Dear Marta,

Here is a question about your boron well window. Suppose you change one thing at a time: double the dose, double the donor concentration of the substrate, double the drive-in time, or make the window narrow. Which way does the junction move under the centre, under an edge and under a corner, and how far?

**The reference case**

Let $y$ be the depth in the silicon and let $x,z$ lie in its surface, with the origin at the centre of the window $|x|<a$, $|z|<b$. "Edge" means the midpoint $(a,0)$ of a side, and "corner" means $(a,b)$. The premises are:

- At $t=0$ the boron is a sheet of uniform dose $Q$ per area at $y=0$, inside the window.
- The diffusion coefficient $D$ is constant and isotropic.
- No boron crosses the surface, either in the window or under the mask.
- The donor concentration $C_B$ is uniform, and the junction lies where the boron concentration equals $C_B$.

A point source of $N$ atoms at such a surface gives $2N(4\pi Dt)^{-3/2}e^{-r^2/4Dt}$ at distance $r$. The factor 2 arises because all atoms stay in one half-space. Integrating over the window, with $\ell=2\sqrt{Dt}$, gives

$$C=C_s\,e^{-y^2/\ell^2}\,g(x,a)\,g(z,b),\qquad C_s=\frac{Q}{\sqrt{\pi Dt}},$$

$$g(x,a)=\tfrac12\left[\operatorname{erf}\frac{a+x}{\ell}+\operatorname{erf}\frac{a-x}{\ell}\right].$$

Here $g(0,a)=\operatorname{erf}(a/\ell)$ and $g(a,a)=\tfrac12\operatorname{erf}(2a/\ell)$. For $a,b\gg\ell$ these tend to 1 and 1/2. The lateral factor $f=g(x,a)\,g(z,b)$ is therefore 1 at the centre, 1/2 at the edge and 1/4 at the corner, at every depth. Setting $C=C_B$ gives

$$y^2=4Dt\,\ln(fr),\qquad r=\frac{C_s}{C_B},$$

and hence, with $y_0$, $y_e$ and $y_c$ for centre, edge and corner,

$$y_e^2=y_0^2-4Dt\ln2,\qquad y_c^2=y_0^2-4Dt\ln4 .$$

A junction below the surface requires $fr>1$. The corner therefore has one if $r>4$, and the edge if $r>2$.

For the numbers I take a dose of 10¹³ cm⁻², donors at 7.5 × 10¹⁵ cm⁻³, a drive-in of 36000 s and a square window 40 µm wide. The diffusion coefficient is an assumed 4 × 10⁻¹³ cm²/s, so the depths below are those of the model. They give $\ell=$ 2.40 µm, a half-width of 8.33 $\ell$, and $r=$ 6.27.

**Predictions by reasoning**

*Double the dose.* The ratio $r$ doubles, so each squared depth grows by $\ell^2\ln2$. That is the step between centre and edge, and also between edge and corner. The new edge depth is therefore the old centre depth, and the new corner depth is the old edge depth. The gain in depth itself is $\ell^2\ln2/(y+y')$, where $y'$ is the new depth. It is largest where the junction is shallowest, at the corner.

*Double the donor concentration.* Now $r$ halves and the steps run backwards. The centre takes the old edge depth and the edge takes the old corner depth. The corner has no step left to take: the new ratio is 3.13, below 4, so the boron directly under the corner stays below the donor concentration at every depth.

*Double the drive-in time.* Two effects compete. The boron spreads further, but $C_s$ falls as $t^{-1/2}$. Differentiating the squared depth at fixed $Q$ and $f$ gives

$$\frac{d(y^2)}{d(Dt)}=4\left[\ln(fr)-\tfrac12\right].$$

The junction advances while $fr>\sqrt e$ and retreats once $fr<\sqrt e$. At the start $fr$ is 6.27 at the centre, 3.13 at the edge and 1.57 at the corner, while $\sqrt e=$ 1.65. So the centre and edge should deepen, while the corner should become shallower.

The size follows from the same formula. With $\ell$ still belonging to the original time, doubling $t$ gives

$$y'^2=2y^2-\ell^2\ln2 .$$

For the centre and the edge this becomes

$$y_0'^2=y_0^2+y_e^2,\qquad y_e'^2=y_e^2+y_c^2 .$$

The new centre depth is the hypotenuse of a right triangle whose legs are the old centre and edge depths.

*Narrow the window.* Reduce the width along $x$ to 3 µm, keeping $b$ and the dose per area. The edge and corner are now points on the new border. Boron that used to arrive from the sides is missing, so all three depths shrink. The centre has a border at distance $a$ on both sides. The edge already lacked one side and now loses the boron from beyond the far border, at distance $2a$. The centre should therefore lose the larger fraction of its concentration. With the new $a$, the squared depths change by

$$\ell^2\ln\operatorname{erf}(a/\ell)\ \text{at the centre},\qquad \ell^2\ln\operatorname{erf}(2a/\ell)\ \text{at edge and corner}.$$

Both logarithms are negative, and the first is the more negative.

**Predictions by calculation**

Junction depths in µm:

| Change | Centre | Edge | Corner |
|---|---:|---:|---:|
| None | 3.25 | 2.57 | 1.61 |
| Dose doubled | 3.82 | 3.25 | 2.57 |
| Donors doubled | 2.57 | 1.61 | no junction |
| Time doubled | 4.14 | 3.03 | 1.09 |
| Window narrowed | 2.80 | 2.47 | 1.46 |

The signs agree with the reasoning. Doubling the dose deepens the centre by 17 % and the corner by 59 %. Doubling the time deepens the centre by 27 % but makes the corner shallower by 32 %.

If you continue the drive-in, the corner junction reaches the surface when $r$ has fallen to 4. Since $r\propto t^{-1/2}$, this happens at $(r/4)^2=$ 2.46 times the reference time, with $r$ taken at the reference time.

The corner junction is deepest shortly before the reference time and then turns back towards the surface, while the centre and edge junctions are still advancing. The curves show the three depths against drive-in time for the 40 µm window, with the dose held at 10¹³ cm⁻², the donors at 7.5 × 10¹⁵ cm⁻³ and $D$ at 4 × 10⁻¹³ cm²/s.

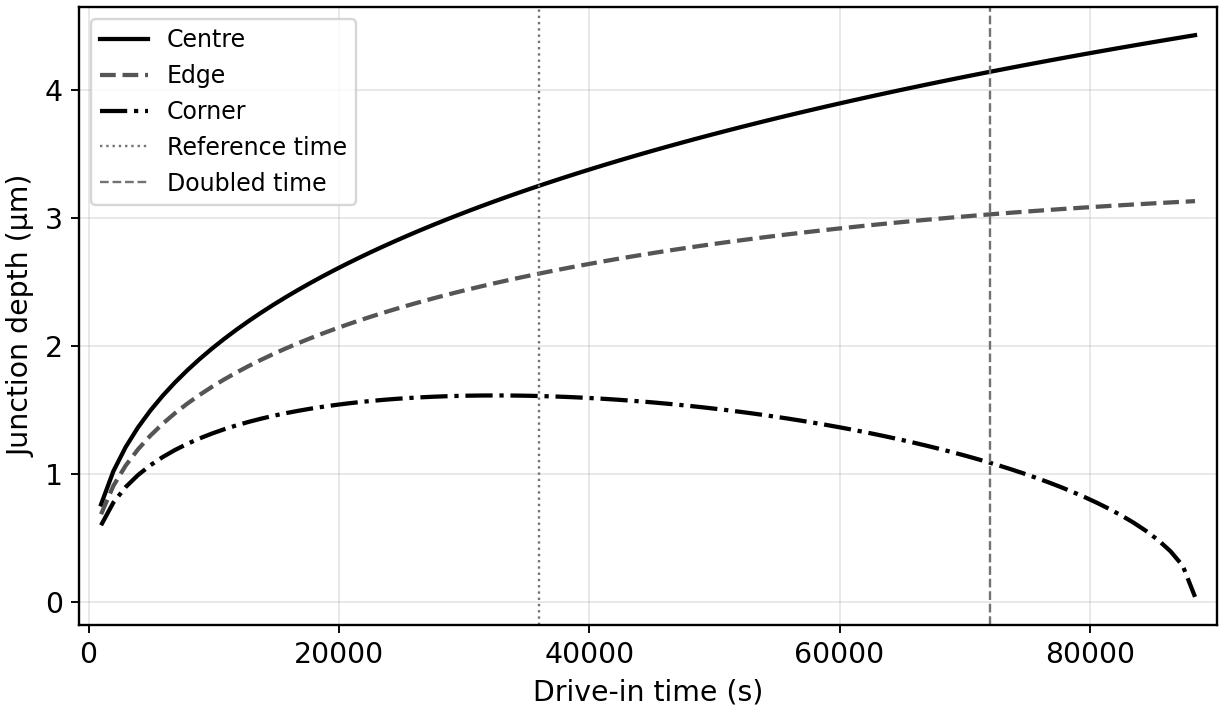

In the narrow window the edge concentration is 0.740 of the central value at the same depth, instead of 1/2. The centre has come closer to the edge: their difference in depth falls from 0.69 µm to 0.33 µm.

So if you want a deeper corner in this model, raise the dose. More time gives you a deeper centre at the corner's expense.

Yours,
Paul